**Claim:** *Silicon screens a donor's charge, so the donor lowers an electron's potential energy less in a silicon wire than it would in vacuum, at any distance.*

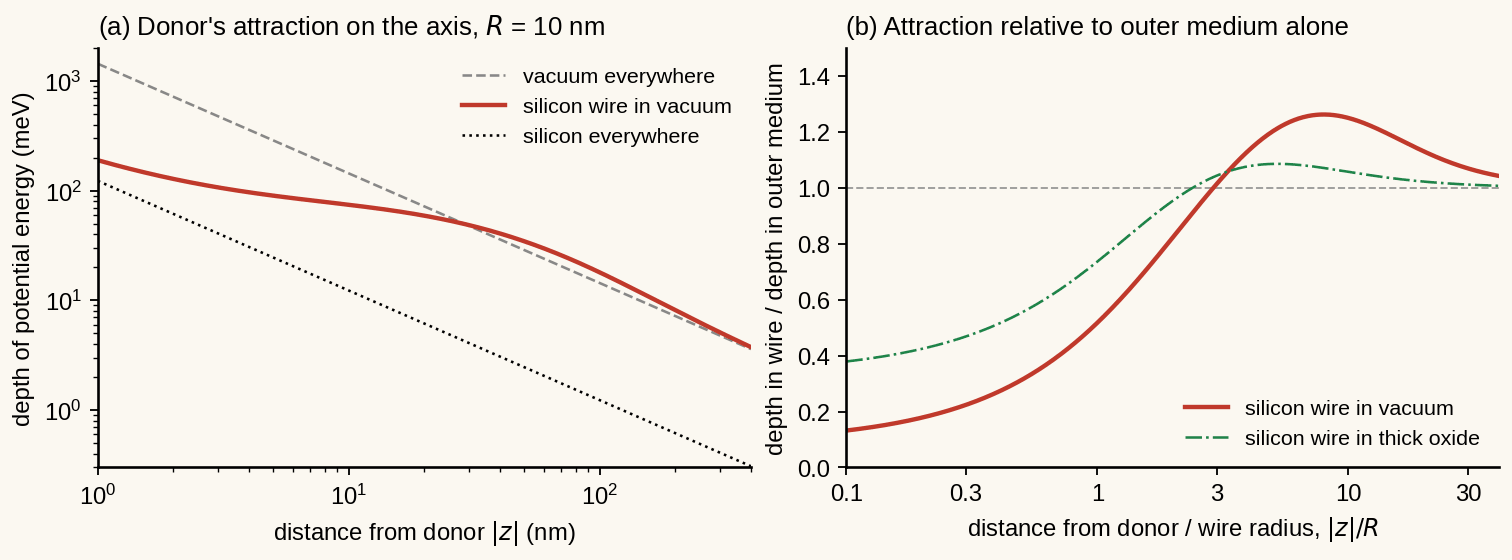

The solid red curve in panel (b) limits this claim to distances below about three wire radii. Farther out, the potential well is deeper than in vacuum.

The model is classical electrostatics with a sharp interface and a relative permittivity of 11.7 inside the wire. The charge removed by screening at the donor reappears on the wire's surface, with the donor's sign, spread along the wire in both directions. For a distant electron on the axis, the nearer part of this charge adds more than the farther part takes away.

A deeper well need not mean a stronger pull, and the same curve lets you estimate the force. Call its height $f$. The depth is $k f/|z|$, with $k = 1440$ meV nm, so the axial force is

$$F=\frac{k}{z^2}\left(f-\frac{df}{d\ln|z|}\right).$$

The electron's own image energy is constant along the axis and adds nothing to this force.

On the logarithmic axis of (b), the derivative is simply the slope. Between $|z|/R=1$ and 3 the red curve is nearly straight and climbs from about 0.5 to 1.0, so the slope is $0.5/\ln 3\approx0.45$. Where the curve crosses 1, the well is exactly as deep as in vacuum, yet the force is only about $1-0.45=0.55$ of the vacuum force. For $R=10$ nm, with the crossing near 30 nm, that is $0.55\times1440/30^2\approx0.9$ meV/nm.

Now go to the top of the red hump, near $|z|/R=8$. The slope vanishes there, so the height alone gives the force ratio. In the 10 nm wire the vacuum force at that distance is $1440/80^2=0.225$ meV/nm; multiply it by the height you read. Just beyond the top the slope is negative, and the force ratio is larger than the curve itself.